Dear colleague,

Pairs of diffusing modes can explain why the heat conductivity of your strip depends on its length. The current decays into a pair of modes. Each pair forgets exponentially, but the sum over pairs forgets as a power of time. With fixed damping of the modes, this gives a conductivity that grows as $\ln L$ in a wide sheet and as a power of $L$ in a long strip of width $W$. Below I solve a strip with four transverse profiles in closed form and compare it with the general law.

## One pair of modes

Let $x$ and $y$ be two independent Gaussian mode amplitudes with unit variance, each relaxing at the rate $\Gamma$ under white noise (Ornstein–Uhlenbeck processes). Let the current be their product, $j=xy$. The mean of any function of the amplitudes evolves with the generator

$$\mathcal L=\Gamma(\partial_x^2-x\,\partial_x)+\Gamma(\partial_y^2-y\,\partial_y).$$

The second derivatives of $xy$ vanish, and each first-derivative term returns $-\Gamma xy$. Hence $\mathcal L\,(xy)=-2\Gamma\,xy$, and

$$\langle j(t)j(0)\rangle=e^{-2\Gamma t}.$$

The current decays at the summed rate of the pair. A slow current therefore needs slow modes, and a conserved density supplies them: with diffusivity $D$, its mode of wave vector $\mathbf q$ relaxes at $\Gamma=Dq^2$.

## Many pairs: the general law

Take two independent conserved densities, $a$ and $b$. Here $a$ is an energy fluctuation and $b$ a momentum density along the strip. The model lets both diffuse with the same $D$ at all wave vectors, with Gaussian equilibrium fluctuations that are uncorrelated between different points. The heat current is proportional to $\int ab$ over the sample. In orthonormal modes this is a sum of products $a_{\mathbf q}b_{\mathbf q}$, so the result for one pair applies to every term.

I use the sheet conductivity $\kappa=c_sD$, where $c_s$ is the heat capacity per area. Let $C(t)$ be the current correlation, normalised so that its time integral is a diffusivity. For an averaging area $\mathcal A$,

$$C(t)=\frac{8\pi g}{\mathcal A}\sum_{\mathbf q}e^{-2Dq^2t}.$$

The constant $g$, with the dimension of a diffusivity squared, collects the coupling strength and the equilibrium variances.

In $d$ unbounded dimensions the sum becomes a Gaussian integral,

$$\int\frac{d^dq}{(2\pi)^d}\,e^{-2Dq^2t}=(8\pi Dt)^{-d/2}.$$

So $C\propto t^{-\delta}$ with $\delta=d/2$. For a sheet the prefactor is simple: $C=g/(Dt)$.

The Green–Kubo formula integrates $C$ over time. I take as a premise that a sample of length $L$ ends this integration at $t=L/c$, where $c$ is the speed at which a signal crosses it. From a fixed early time $t_0$,

$$\int_{t_0}^{L/c}t^{-\delta}\,dt=\frac{(L/c)^{1-\delta}-t_0^{1-\delta}}{1-\delta}.$$

For $\delta<1$ this grows as $L^{1-\delta}$. For $\delta>1$ it tends to a constant. As $\delta\to1$ it becomes $\ln[L/(ct_0)]$, which is the case of the sheet.

## The strip with four profiles

Let the edges reflect both densities. The transverse profiles are then $\cos(q_ny)$, where $y$ now denotes the position across the strip and

$$q_n=\frac{n\pi}{W},\qquad n=0,1,\dots,N-1.$$

The model keeps $N$ of them. Along the strip the wave number is continuous, because the averaging length goes to infinity; the sample length $L$ enters through the time cut-off. Doing the integral over the longitudinal wave number gives

$$C(t)=\frac{8\pi g}{W\sqrt{8\pi Dt}}\sum_{n=0}^{N-1}e^{-2Dq_n^2t}.$$

For the moment the damping stays fixed at $D=D_0$, the diffusivity without the pair contribution. Define a crossover time and a crossover length,

$$t_\times=\frac{W^2}{8\pi D_0},\qquad L_\times=c\,t_\times,$$

and write $v=\sqrt{t/t_\times}$. The sum over profiles becomes

$$P_N(v)=\sum_{n=0}^{N-1}e^{-\pi n^2v^2/4}.$$

At late times, $v\gg1$, the uniform profile $n=0$ remains and $P_N\to1$. Then $C\propto t^{-1/2}$, the one-dimensional law.

At early times many profiles contribute. For $N\to\infty$, Poisson summation turns the sum into

$$P_\infty(v)=\frac12+\frac1v\left(1+2\sum_{m=1}^{\infty}e^{-4\pi m^2/v^2}\right).$$

The term $1/v$ gives $C=g/(D_0t)$, the law of the sheet. The term $1/2$ comes from the reflecting edges. For $v\le1$ the remaining terms grow with $v$, and at $v=1$ the first of them is 6.97 × 10⁻⁶. At that point the four profiles $n=0,1,2,3$ sum to 1.50000, against $3/2$ from the first two pieces. Four profiles thus carry the crossover itself.

Now integrate $C$ up to $t=L/c$. Profile $n=0$ gives a square root, and each other profile gives an error function:

$$D=D_0+\frac{2g}{D_0}F_N(v),\qquad v=\sqrt{L/L_\times},$$

$$F_N(v)=v+\sum_{n=1}^{N-1}\frac1n\,\mathrm{erf}\!\left(\frac{n\sqrt\pi\,v}{2}\right).$$

For four profiles this is

$$F_4(v)=v+\mathrm{erf}\frac{\sqrt\pi v}{2}+\frac12\mathrm{erf}(\sqrt\pi v)+\frac13\mathrm{erf}\frac{3\sqrt\pi v}{2}.$$

You can check it by differentiation: $dF_N/dv=P_N$.

### Where the logarithm sits

For $v\le1$ and many profiles, integrating $1/2+1/v$ between two lengths gives

$$F(v_2)-F(v_1)=\ln\frac{v_2}{v_1}+\frac{v_2-v_1}{2},$$

with the small exponential terms dropped. Since $v\propto\sqrt L$, the first term adds $(g/D_0)\ln(L_2/L_1)$ to $D$. This is the two-dimensional logarithm. The second is the edge contribution. The table compares this law with finite sets of profiles, each time for a fourfold increase in length.

| $L/L_\times$ | growth of $F_4$ | growth of $F_{16}$ | logarithm plus edge |
|---|---|---|---|
| 1/25 to 4/25 | 0.642 | 0.793 | 0.793 |
| 1/4 to 1 | 0.940 | 0.943 | 0.943 |

Four profiles follow the law in the second row to better than one per cent. In the first row they fall short, because shorter times call on finer profiles; sixteen profiles restore the agreement there.

For $v\gg1$ every error function tends to one, and

$$F_N\to\sqrt{L/L_\times}+H_{N-1},\qquad H_{N-1}=1+\frac12+\dots+\frac1{N-1}.$$

For four profiles $H_3=11/6$. The harmonic number is what the two-dimensional logarithm leaves behind in a long strip. Suppose you double the width and keep the finest transverse wavelength fixed, so that $N$ doubles as well. For large $N$ the harmonic number grows by $\ln2$. The logarithm has stopped growing with $L$ and now grows with $W$.

## Letting the modes feel the enhanced diffusion

So far the pairs were damped with the fixed $D_0$, although the result was a larger $D$. The self-consistent closure takes the following premise: both densities are damped by the running diffusivity

$$D(t)=D_0+\int_0^tC(t')\,dt'.$$

Each mode then decays by the factor $e^{-q^2S}$, where $S(t)=\int_0^tD(t')\,dt'$. The product $Dt$ in the correlation is replaced by $S$:

$$\frac{d^2S}{dt^2}=C=\frac{8\pi g}{W\sqrt{8\pi S}}\sum_{n=0}^{N-1}e^{-2q_n^2S}.$$

This has the form of Newton's equation for a particle at position $S$, with a force that depends on position. Its energy integral solves the closure. Multiply by $dS/dt=D$, integrate, and redefine $v=\sqrt{8\pi S}/W$, which agrees with the earlier $v$ when $S=D_0t$:

$$D^2=D_0^2+4g\,F_N(v).$$

The same function $F_N$ appears, now in the square of the diffusivity. The length belonging to each $v$ follows from $dt=dS/D$:

$$\frac{L}{L_\times}=\int_0^v\frac{2u\,du}{\sqrt{1+4\lambda F_N(u)}},\qquad\lambda=\frac{g}{D_0^2}.$$

These two equations give $\kappa(L)$ parametrically for any number of profiles.

### The sheet

In a sheet, at times when the finest retained profiles have decayed, the force is $g/S$. Starting from a state $(S_1,D_1)$ in that range,

$$D^2=D_1^2+2g\ln\frac{S}{S_1}.$$

To convert $S$ into time, compare $t=\int dS/D$ with $S/D$. By l'Hôpital's rule,

$$\frac{t}{S/D}\to\frac{1}{1-g/D^2}\to1,$$

because $D$ grows without bound. Hence $S$ approaches $tD$. Since $\ln D$ grows more slowly than $\ln S$, the ratio $\ln S/\ln t$ tends to one. With time measured in any fixed unit inside the logarithm,

$$D\to\sqrt{2g\ln t},\qquad C=\frac gS\to\sqrt{\frac g2}\;\frac{1}{t\sqrt{\ln t}}.$$

Setting $t=L/c$ gives $\kappa\propto\sqrt{\ln L}$. The conductivity still diverges, but as the square root of the logarithm.

### The long strip

For $v\gg1$, $F_N$ is dominated by $v$, so that

$$D^2\to B^2\sqrt S,\qquad B^2=\frac{4g\sqrt{8\pi}}{W}.$$

Integrating $dS/dt=BS^{1/4}$ yields

$$S=\left(\frac{3Bt}{4}\right)^{4/3},\qquad D=B\left(\frac{3Bt}{4}\right)^{1/3}.$$

So $C=dD/dt\propto t^{-2/3}$ and $\kappa\propto L^{1/3}$. The rule $\kappa\propto L^{1-\delta}$ survives, with $\delta=2/3$ in place of $1/2$.

The four limits side by side:

| | $C(t)$, fixed damping | $\kappa(L)$, fixed damping | $C(t)$, self-consistent | $\kappa(L)$, self-consistent |
|---|---|---|---|---|
| sheet | $1/t$ | $\ln L$ | $1/(t\sqrt{\ln t})$ | $\sqrt{\ln L}$ |
| long strip | $t^{-1/2}$ | $L^{1/2}$ | $t^{-2/3}$ | $L^{1/3}$ |

## Numbers for a model strip

Take a model strip with four profiles and these assumed parameters: width $W=$ 1000 nm, diffusivity $D_0=$ 1 cm²/s, crossing speed $c=$ 5000 m/s and coupling $\lambda=$ 0.1. The crossover time is 0.398 ns and the crossover length is 1.99 µm, both defined with $D_0$.

In the table $v$ is the self-consistent parameter. The length follows from it, and the fixed-damping result is evaluated at that same length. The local exponent is $d\ln\kappa/d\ln L$, and $\kappa_0=c_sD_0$.

| $v$ | $L$ (µm) | $\kappa/\kappa_0$, fixed | exponent, fixed | $\kappa/\kappa_0$, self-consistent | exponent, self-consistent |
|---|---|---|---|---|---|
| 1 | 1.50 | 1.48 | 0.0968 | 1.43 | 0.0789 |
| 10 | 97.0 | 2.76 | 0.253 | 2.39 | 0.204 |
| 100 | 3990 | 10.3 | 0.434 | 6.46 | 0.310 |
| 1000 | 1.32 × 10⁵ | 52.9 | 0.487 | 20.0 | 0.331 |

Three features follow from the equations.

1. The self-consistent conductivity lies below the fixed-damping one at every positive length. The correlation is positive, so $D>D_0$ and $S>D_0t$ for $t>0$. The force falls with $S$, so $C$ is smaller at each time, and so is its integral.

2. The self-consistent crossover comes at a shorter length. It lies at $v=1$, that is at $S=W^2/8\pi$, and the larger diffusivity reaches this $S$ earlier. The first row gives its length.

3. The exponents approach their limits from below in the last three rows. In the last row the self-consistent exponent is within two per cent of $1/3$. The constant $D_0^2+4gH_3$ in $D^2$ causes the delay, since it must become small beside $4gv$.

## How to plot your data

A double-logarithmic plot of $\kappa$ against $L$ mixes this constant with the power law. The energy integral suggests a better plot. Since $t=L/c$,

$$S(L)=\frac1c\int_0^LD(L')\,dL',\qquad D=\frac{\kappa}{c_s}.$$

So $S$ is the area under your measured curve, divided by $c$ and $c_s$. Within the closure, a long strip then obeys

$$\kappa^2=c_s^2\left[D_0^2+4gH_{N-1}+\frac{4g\sqrt{8\pi}}{W}\sqrt S\right].$$

Plot $\kappa^2$ against $\sqrt S$. For $v\gg1$ the points fall on a straight line, even where the local exponent is still far from $1/3$. The slope gives $g$ once $W$ and $c_s$ are known. Between the rows $v=$ 100 and $v=$ 1000 of the model strip, the slope returns $\lambda=$ 0.100, the value put in.

$v=\sqrt{8\pi S}/W$, which is proportional to $\sqrt S$, is the horizontal axis of the plot of $\kappa^2/\kappa_0^2$ for the self-consistent model strip, with four profiles and $\lambda=$ 0.1 held fixed. The full result starts below the long-strip line and bends onto it soon after the crossover at $v=1$. Extended back to $v=0$, the line meets the vertical axis at 1.73, above the true starting value of 1, so only the straight part of your data should be used for the slope.

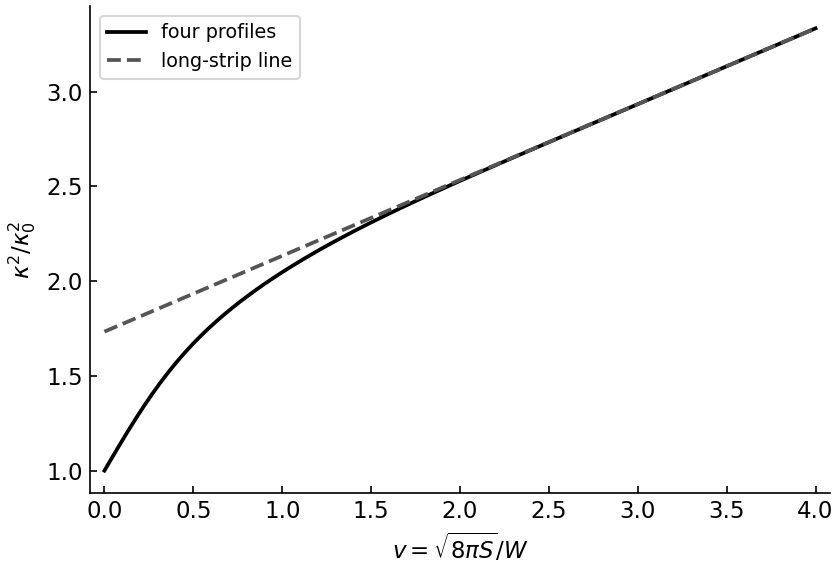

Two strips of different width, with the same $g$ and $c_s$, must have slopes in the inverse ratio of their widths. For a sheet, plot $\kappa^2$ against $\ln S$ instead: the line has slope $2gc_s^2$, and the width has dropped out.